DRIVEN POLARITON FLUID: THE GAPPED REGIME HIGH ON THE UPPER BISTABLE BRANCH
Margin comments on limits and scaling

[1] What is linearised
The model has one polariton branch with parabolic energy E(k) = E₀ + ħ²k²/2m, repulsion g > 0, energy linewidth Γ (density decays at the rate Γ/ħ) and a plane-wave pump:

iħ ∂ψ/∂t = [E(−i∇) + g|ψ|² − iΓ/2]ψ + F exp(ik_p·r − iω_p t).

Put Δ = ħω_p − E(k_p), v = ħk_p/m and D = Δ − gn. The steady state of density n obeys

n[(Δ − gn)² + Γ²/4] = |F|².

Each comparison of flow speeds below holds Δ and gn fixed, so the pump is retuned as k_p changes.

[2] Where the square root comes from
Write e = ħ²k²/2m and a = −D = gn − Δ. A small wave of amplitude u at k_p + k couples to its partner w at k_p − k. With ψ₀ real,

ħω u = (e + a + gn + ħv·k − iΓ/2)u + gn w
ħω w = −gn u + (−e − a − gn + ħv·k − iΓ/2)w.

The diagonal contains 2gn from the interaction, of which Δ removes a part; this leaves a + gn. Hence

ħω = ħv·k − iΓ/2 ± ε, ε² = (e + a)(e + a + 2gn).

For a > 0, ε is real at every k and every mode decays. At k = 0 it equals the gap

E_g = √[a(a + 2gn)].

At a = 0 the gap closes and ε → ħk c_s as k → 0, with c_s = √(gn/m).

[3] Which part of the branch is gapped
Setting d|F|²/dn = 0 gives (gn − Δ)(3gn − Δ) + Γ²/4 = 0. Two turning points exist if Δ > √3Γ/2, and the upper branch starts at

gn = [2Δ + √(Δ² − 3Γ²/4)]/3.

This lies below gn = Δ, so the sonic point is on the branch, not at its end. For Γ ≪ Δ the separation in gn is Γ²/8Δ. Beyond the sonic point, gn > Δ, the fluid is gapped, with 0 < a < gn.

[4] Dimensional analysis
Use gn as the energy unit, ξ = ħ/√(m gn) as the length unit and c_s as the speed unit. Then ħω/gn depends on kξ, v/c_s, Δ/gn, Γ/gn and the angle between k and v. At fixed gn, Γ shifts the imaginary part alone. The threshold speed for a resonance Re ω = 0 therefore has the form c_s f(Δ/gn).

[5] The gap at fixed detuning
Substituting gn = a + Δ gives E_g² = 2Δa + 3a². The two limits are

a ≪ Δ: E_g ≈ √(2Δa) [1 + 3a/4Δ]
a ≫ Δ: E_g ≈ √3 a + Δ/√3 = √3 gn − 2Δ/√3.

The leading terms cross at a = 2Δ/3, which is gn = 5Δ/3. "High on the branch" means well above this density.

[6] Small and large k
Expanding, ε² = E_g² + 2(a + gn)e + e². Thus

small k: ε ≈ E_g + (a + gn)e/E_g
large k: ε ≈ e + a + gn − (gn)²/2e.

The first line is a massive mode with effective mass m E_g/(a + gn), which tends to (√3/2)m for gn ≫ Δ.

The middle term of ε² overtakes the first at e₁ = E_g²/[2(a + gn)] and yields to the last at e₂ = 2(a + gn). Their ratio is e₂/e₁ = 4(a + gn)²/E_g². Close to the sonic point this is about 2gn/a, so a wide, nearly linear window survives above a small gap. High on the branch it falls to 16/3. At the window's centre, e = E_g, the middle term is then 2/√3 times the sum of the other two, and no sound-like window remains.

[7] The critical speed is not c_s
A static defect can excite a lossless wave if ħv·k + ε = 0, which requires v ≥ ε/ħk for some k. Now

(ε/ħk)² = [e + 2(a + gn) + E_g²/e]/2m

is smallest at e = E_g. The threshold is therefore

v_c = [√a + √(a + 2gn)]/√(2m).

It reduces to c_s at a = 0. Its limits are

a ≪ gn: v_c ≈ c_s[1 + √(a/2gn)]
gn ≫ Δ: v_c ≈ c_s √(2 + √3) [1 − Δ/(2√3 gn)].

Since v_c/c_s increases with a/gn, the gapped part of the branch satisfies c_s < v_c < √(2 + √3) c_s. A sonic spectrum is thus not needed for suppressed scattering: the gap raises the threshold.

[8] What happens to the cone
At a = 0 and v > c_s, the resonant wavevectors form a loop with a corner at k = 0. The group velocity in the defect's frame is normal to this loop. The corner omits the normals within an angle θ of the downstream direction, where sin θ = c_s/v. This is the Mach cone.

For a > 0 and v > v_c the loop avoids k = 0. Its edges along −v are at

e± = mv² − a − gn ± √[(mv² − a − gn)² − E_g²].

The loop is smooth, because a vanishing group velocity in the defect's frame would require v = v_c. A smooth closed loop has outward normals in every direction, so the cone free of waves disappears. The angle between k and −v is at most arccos(v_c/v).

[9] What damping changes
For a weak static defect potential V_k, the linear density response is

δn_k/n = −2(e + a)V_k/[ε² − (ħv·k − iΓ/2)²].

With s = ħv·k, the imaginary part of δn_k/(nV_k) is

2(e + a)sΓ/[(ε² − s² + Γ²/4)² + s²Γ²].

The force on the defect along v sums s|V_k|² times this quantity over k. For v < v_c and a > 0, ε² − s² stays positive, so the drag vanishes linearly as Γ → 0 at fixed gn and Δ. At finite Γ the drag is suppressed but not zero.

[10] Scaling with the drive
Define the drive energy J = (g|F|²)^(1/3). For J ≫ Δ and J ≫ Γ, the steady state gives gn ≈ J + 2Δ/3. Inserting this into [5] and [7],

E_g ≈ √3 J, m v_c² ≈ (2 + √3)J + Δ/3.

The correction linear in Δ cancels from the gap. At fixed Δ the leading laws are E_g ∝ |F|^(2/3) and v_c ∝ |F|^(1/3).

[11] Numbers for a model microcavity
The assumed parameters are m = 5 × 10⁻⁵ electron masses, gn = 1.5 meV, Δ = 0.3 meV and Γ = 0.1 meV.

Upper branch starts at gn = 0.296 meV
Gap crossover at gn = 0.500 meV
a = 1.20 meV
E_g = 2.24 meV
Effective mass at small k = 0.831 m
ξ = 1.01 µm
c_s = 2.30 µm/ps
v_c = 4.17 µm/ps

The drive energy is J = 1.29 meV. The estimate √3 J = 2.24 meV agrees with the gap to better than one per cent.

A flow at 3 µm/ps is faster than c_s but slower than v_c, so it has no resonant wave. At 5 µm/ps the loop is open: along −v it runs from k = 0.898 to 3.28 µm⁻¹, and its wavevectors lie within 33.5° of −v. The threshold that separates these two flows is v_c, set by the density and the pump detuning together.

The plot below shows ε/ħk, the flow speed at which a wave along −v becomes resonant, for Δ = 0.3 meV and for the sonic point Δ = gn, with gn = 1.5 meV and the same m in both cases. The gapped curve has its minimum at v_c, so the line at 3 µm/ps passes beneath it, while the line at 5 µm/ps cuts it at the two ends of the loop. The sonic curve falls towards c_s at small k, and both lines cross it.

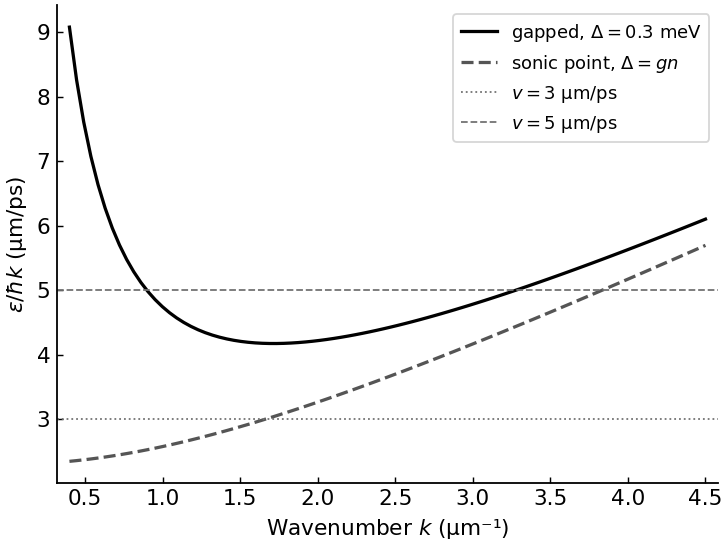

